## Appendix: The isothermal assumption in oxygen displacement by boil-off

### The result and its premises

A metrology room of gas volume $V$ holds a liquid nitrogen dewar. An exhaust fan removes the fixed volume flow $E$, measured at the temperature of the room gas. The boil-off is a constant flow $R$, stated as the volume it fills at the make-up air temperature $T_0$ and room pressure $p$. The gases are dry and ideal, the room is well mixed, and $p$ is constant. Make-up air has the oxygen mole fraction $x_0=$ 0.209, which is also the initial fraction in the room.

If the room gas stays at $T_0$, volume flows balance. For $R<E$, make-up air enters at $E-R$, so

$$V\frac{dx}{dt}=x_0(E-R)-Ex,\qquad x_{\rm iso}(t)=x_0\left[1-\frac RE\left(1-e^{-Et/V}\right)\right].$$

The oxygen fraction tends to $x_0(1-R/E)$ at the rate $E/V$. For $R\ge E$ no air enters, the excess $R-E$ leaks out as room gas, and $x=x_0e^{-Rt/V}$.

The assumption examined here is that the room gas stays at $T_0$. It enters twice: it fixes the total amount of gas in the room at $pV/(R_gT_0)$, where $R_g$ is the gas constant, and it sets the make-up flow to $E-R$. Boil-off cools the room, which changes both.

### Oxygen at a varying room temperature

Let the room gas have temperature $T(t)$, with $T(0)=T_0$, and let $c$ be the amount of dewar nitrogen per unit volume. As long as make-up air enters, the exhaust is the one outlet, and

$$V\frac{dc}{dt}=\frac{pR}{R_gT_0}-Ec,\qquad c=\frac{p}{R_gT_0}\frac RE\left(1-e^{-Et/V}\right).$$

The temperature $T$ does not appear in $c$. It appears in the total amount per unit volume, $p/(R_gT)$. The mole fraction of dewar nitrogen is the ratio of the two, and the rest of the gas is air, so

$$x(t)=x_0\left[1-\frac RE\,\frac{T(t)}{T_0}\left(1-e^{-Et/V}\right)\right].$$

With the fractional cooling $\delta=1-T/T_0$, the correction to the isothermal result is

$$x-x_{\rm iso}=x_0\frac RE\,\delta(t)\left(1-e^{-Et/V}\right).$$

It is positive when the room is cooled. The same amount of dewar nitrogen is then diluted in a denser gas, because cooling draws in additional air.

### How far the room cools

Let the vapour leave the dewar at temperature $T_r$, and let the room gas supply the molar heat of evaporation $L$. The walls, held at $T_0$, return heat at the rate $K(T_0-T)$. All gases have the molar heat capacity $\tfrac72R_g$ at constant pressure.

The internal energy of the room gas is $\tfrac52pV$, which is constant. A volume flow $Q$ at pressure $p$ carries the enthalpy flow $\tfrac72pQ$. With the make-up flow $M$ measured at $T_0$, the energy balance is

$$\frac72p\left(\frac{T_r}{T_0}R+M-E\right)+KT_0\delta-\frac{pR}{R_gT_0}L=0.$$

Define

$$a=1-\frac{T_r}{T_0}+\frac{2L}{7R_gT_0},\qquad G=\frac{2KT_0}{7p}.$$

Here $a$ measures the cooling per released mole, and $G$ is the wall heat transfer expressed as a volume flow. The balance becomes

$$M=E+(a-1)R-G\delta.$$

The amount balance, with $N=T_0/T=1/(1-\delta)$, is

$$V\frac{dN}{dt}=R+M-EN=E+aR-G\delta-EN.$$

The right side starts at $aR$ and falls as $N$ grows, so $\delta$ rises steadily from zero to the value that satisfies

$$\frac{E\delta}{1-\delta}+G\delta=aR.$$

The root between 0 and 1 is

$$\delta_\infty=\frac{E+G+aR-\sqrt{(E+G+aR)^2-4aRG}}{2G}.$$

To first order in $R$ this is $\delta_\infty\simeq aR/(E+G)$. The first correction to the final oxygen fraction follows:

$$x_\infty\simeq x_0\left[1-\frac RE+\frac{aR^2}{E(E+G)}\right].$$

The correction is of second order in $R$: one factor comes from the displaced air and the other from the cooling.

### Size in the metrology room

The room has $V=$ 60 m³, $E=$ 0.08 m³/s, $T_0=$ 293 K and $p=$ 10⁵ Pa. A faulty dewar releases $R=$ 0.016 m³/s. The model further uses an assumed vapour temperature $T_r=$ 77 K, an assumed heat of evaporation $L=$ 5600 J/mol and an assumed wall conductance $K=$ 500 W/K. These give $a=$ 1.39 and $G=$ 0.419 m³/s. The time constant $V/E$ is 750 s.

| Treatment | Final cooling $T_0-T$ (K) | Final oxygen (mol %) | Correction (percentage points) |
|---|---:|---:|---:|
| Isothermal | 0 | 16.72 | 0 |
| First correction | 13.1 | 16.91 | 0.19 |
| Full steady balance | 13.0 | 16.91 | 0.19 |
| No heat from walls | 63.9 | 17.63 | 0.91 |

The last row is the case $G=0$, for which $\delta_\infty=aR/(E+aR)$. It bounds the correction over all wall conductances, since the left side of the steady balance grows with both $G$ and $\delta$.

Relative to the oxygen depletion $x_0R/E$, the correction is $\delta_\infty$, or 4.4% with the assumed walls. The isothermal result therefore slightly overstates the depletion in this model. A safety estimate that claims the correction as a margin would depend on the room staying cold: if $T$ returns to $T_0$ while the release continues, the final fraction returns to $x_0(1-R/E)$.

### The limit at which make-up air stops

At steady temperature the amount balance gives $M=ET_0/T-R$. Make-up air therefore stops at $R=ET_0/T$, instead of at $R=E$. Inserting $\delta=1-E/R$ into the steady balance gives

$$(a-1)R^2-(G-E)R+GE=0.$$

For the parameters above, the lower root is

$$R_c=\frac{G-E-\sqrt{(G-E)^2-4(a-1)GE}}{2(a-1)},$$

or 0.114 m³/s, which is 1.43 times $E$. Between $E$ and $R_c$ the isothermal result predicts a decay to zero, whereas the cooled room keeps drawing in air and retains a finite oxygen fraction.

The plot below shows the final oxygen fraction against $R$ in both treatments, with $E=$ 0.08 m³/s, $T_0=$ 293 K, $p=$ 10⁵ Pa, $T_r=$ 77 K, $L=$ 5600 J/mol and $K=$ 500 W/K held fixed. The two curves nearly coincide at small $R$ and separate as the release grows. The isothermal one reaches zero at $E$, the other only at $R_c$.

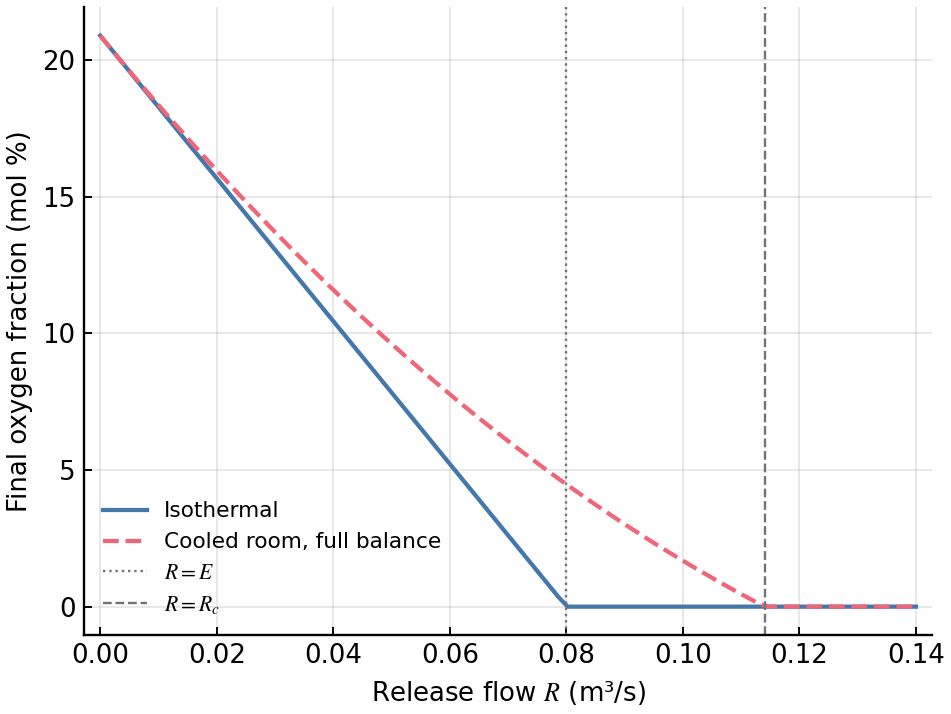

Once make-up air has stopped, at a time $t_s$, the released nitrogen is the one inflow. The total amount $pV/(R_gT)$ then obeys $x'/x=-(R/V)(T/T_0)$, and

$$x(t)=x(t_s)\exp\left[-\frac RV\int_{t_s}^{t}\frac{T(t')}{T_0}\,dt'\right].$$

The decay rate $R/V$ is thus reduced by the factor $1-\delta$. Setting $\delta=0$ restores both branches of the isothermal result.